CLOSED GATE-VOLTAGE TO DENSITY RELATION OF GRAPHENE

Statement

At zero temperature a gate voltage V > 0, measured from the Dirac point, induces in graphene the electron density

n = CV/q + nQ [1 − √(1 + 2CV/(q nQ))],  nQ = (π/2)(Cħv/q²)².  (1)

Here C is the oxide capacitance per area, q > 0 the elementary charge and v the Fermi velocity. With the voltage scale VQ = q nQ/C and u = V/VQ, the same result reads

n = nQ [1 + u − √(1 + 2u)] = (nQ/2)[√(1 + 2u) − 1]².  (2)

Premises

The graphene is uniform and grounded, with bands E = ±ħv|k| and fourfold spin and valley degeneracy. The gate is an ideal metal, and the oxide charge does not change with V. The work-function difference and the oxide charge then shift the voltage of the Dirac point, from which V is counted. The Fermi energy E_F is measured from the Dirac point, and Q = qn is the magnitude of the electron charge per area.

The density of states per area is 2E/(πħ²v²) for E > 0. Integrating it from 0 to E_F gives

n = E_F²/(πħ²v²),  E_F = ħv√(πn).  (3)

The quantum capacitance per area is the derivative of the charge with respect to the channel voltage E_F/q:

Cq = dQ/d(E_F/q) = q² dn/dE_F = 2q²√n/(√π ħv).  (4)

Wrong attempt (its result is false)

The oxide and the channel are in series, so the gate voltage is the sum of two drops. Each drop is taken as charge divided by capacitance:

V = qn/C + qn/Cq.  (W1)

Inserting (4) gives

V = qn/C + ħv√(πn)/(2q).  (W2)

This is a quadratic equation for √n. Its positive root yields the false density

n_w = CV/q + (nQ/4)[1 − √(1 + 8CV/(q nQ))].  (W3)

The symptom

Insert n_w into (3) and compare the Fermi energy with the energy qV supplied by the gate source:

E_F/(qV) = 4/[1 + √(1 + 8u)].

For u < 1 the root is smaller than 3, and the ratio exceeds 1. The channel would then take up more than the whole gate voltage. The oxide drop V − E_F/q would be negative, although the positive charge on the gate requires the positive drop qn/C. As V → 0 the ratio tends to 2.

A second check works at every V > 0. Differentiating (W1) with respect to Q = qn, with Cq from (4), gives

dV/dQ = 1/C + 1/(2Cq).

Two differential capacitances in series must give 1/C + 1/Cq. The attempt therefore contradicts the very Cq that it started from.

The faulty line

The fault is in (W1), in the term qn/Cq. Equation (4) defines Cq as a derivative dQ/dV, but (W1) uses it as a ratio Q/V. For the oxide the two agree, because C does not depend on the charge. For the channel they differ. The ratio of charge to channel voltage is

Q/(E_F/q) = q²n/E_F = q²√n/(√π ħv) = Cq/2.

Dividing Q by Cq thus gives half of the true channel voltage.

Mended derivation

Step 1. Add the voltage increments, for which the differential capacitance is the right quantity:

dV = dQ/C + dQ/Cq.

Step 2. Integrate from the Dirac point, where V = 0 and n = 0. Since Cq varies as √n, it stays inside the integral:

∫₀ⁿ q dn′/Cq(n′) = (√π ħv/(2q)) ∫₀ⁿ dn′/√n′ = ħv√(πn)/q = E_F/q.

The voltage balance is therefore

V = qn/C + ħv√(πn)/q.  (5)

Step 3. Scale the equation. At n = nQ/2 the Fermi energy is

ħv√(πnQ/2) = (π/2)C(ħv)²/q² = q²nQ/C = qVQ.

Because E_F is proportional to √n, the variable x = E_F/(qVQ) satisfies x² = 2n/nQ. The oxide drop is then qn/C = VQ x²/2, and (5) becomes

x²/2 + x = u.

Step 4. Take the root with x ≥ 0, as E_F ≥ 0 requires:

x = √(1 + 2u) − 1.

Step 5. Return to the density through n = nQ x²/2. This is the second form in (2). Expanding the square gives the first form, and u = CV/(q nQ) turns it into (1). ∎

The symptom has gone: E_F/(qV) = x/u = 2/[1 + √(1 + 2u)], which is below 1 for every V > 0 and tends to 1 as V → 0.

E_F/(qV), the share of the gate voltage taken up by the channel, is plotted against u = V/VQ for the correct density n and the false density n_w; in these scaled variables the curves hold for any C and v. The false curve lies above 1 until u = 1, whereas the correct one stays below 1 throughout. At large u the two curves draw together.

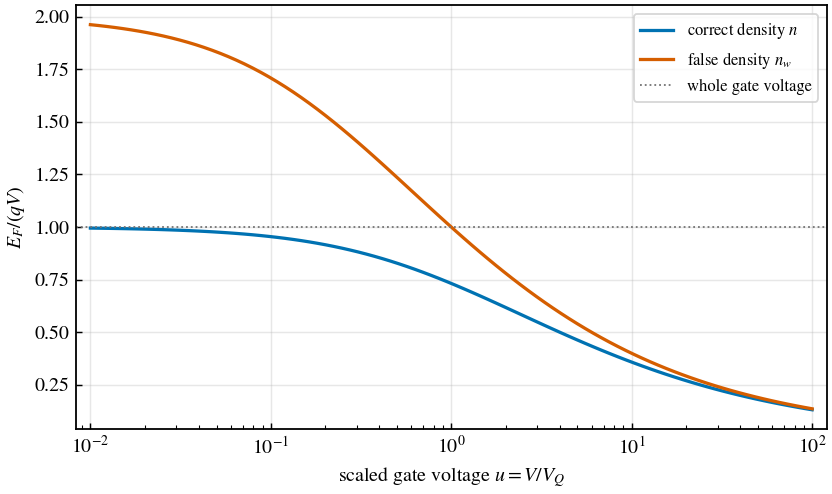

Size of the error

In the scaled variable, (W2) reads x²/2 + x/2 = u, so that n_w = (nQ/8)[√(1 + 8u) − 1]². Division by (2) gives

n_w/n = 4 {[1 + √(1 + 2u)]/[1 + √(1 + 8u)]}².  (6)

This ratio tends to 4 as V → 0 and to 1 as V → ∞. Between these limits it falls steadily. To see this, write a = √(1 + 2u) and b = √(1 + 8u). The derivative of (1 + a)/(1 + b) with respect to u is (b − 4a − 3)/[ab(1 + b)²], which is negative because b < 2a.

The absolute error n_w − n behaves in the opposite way. Its derivative with respect to u is nQ(1/a − 1/b), which is positive for u > 0, so the error in density grows with the gate voltage while its relative size shrinks.

Now take graphene on 300 nm SiO₂, modelled with an assumed relative permittivity of 3.9 and an assumed Fermi velocity of 10⁶ m/s. The parallel-plate formula C = ε_r ε₀/d gives

C = 11.5 nF/cm²,
nQ = 3.51 × 10⁷ cm⁻²,
VQ = 0.489 mV.

The correct density n, the false density n_w and the relative error n_w/n − 1 are, for three gate voltages:

V = 0.01 V: n = 5.262 × 10⁸ cm⁻², n_w = 6.145 × 10⁸ cm⁻², error 16.8 %.
V = 1 V: n = 6.963 × 10¹⁰ cm⁻², n_w = 7.073 × 10¹⁰ cm⁻², error 1.58 %.
V = 10 V: n = 7.114 × 10¹¹ cm⁻², n_w = 7.149 × 10¹¹ cm⁻², error 0.496 %.

At 10 V the slip changes the model density by less than one percent, or 3.53 × 10⁹ cm⁻². At 0.01 V it changes the density by more than a tenth. A comparison of densities at high gate voltage is thus a weak test for this slip in the model, whereas the differential check 1/C + 1/Cq exposes the factor of 2 at any V > 0.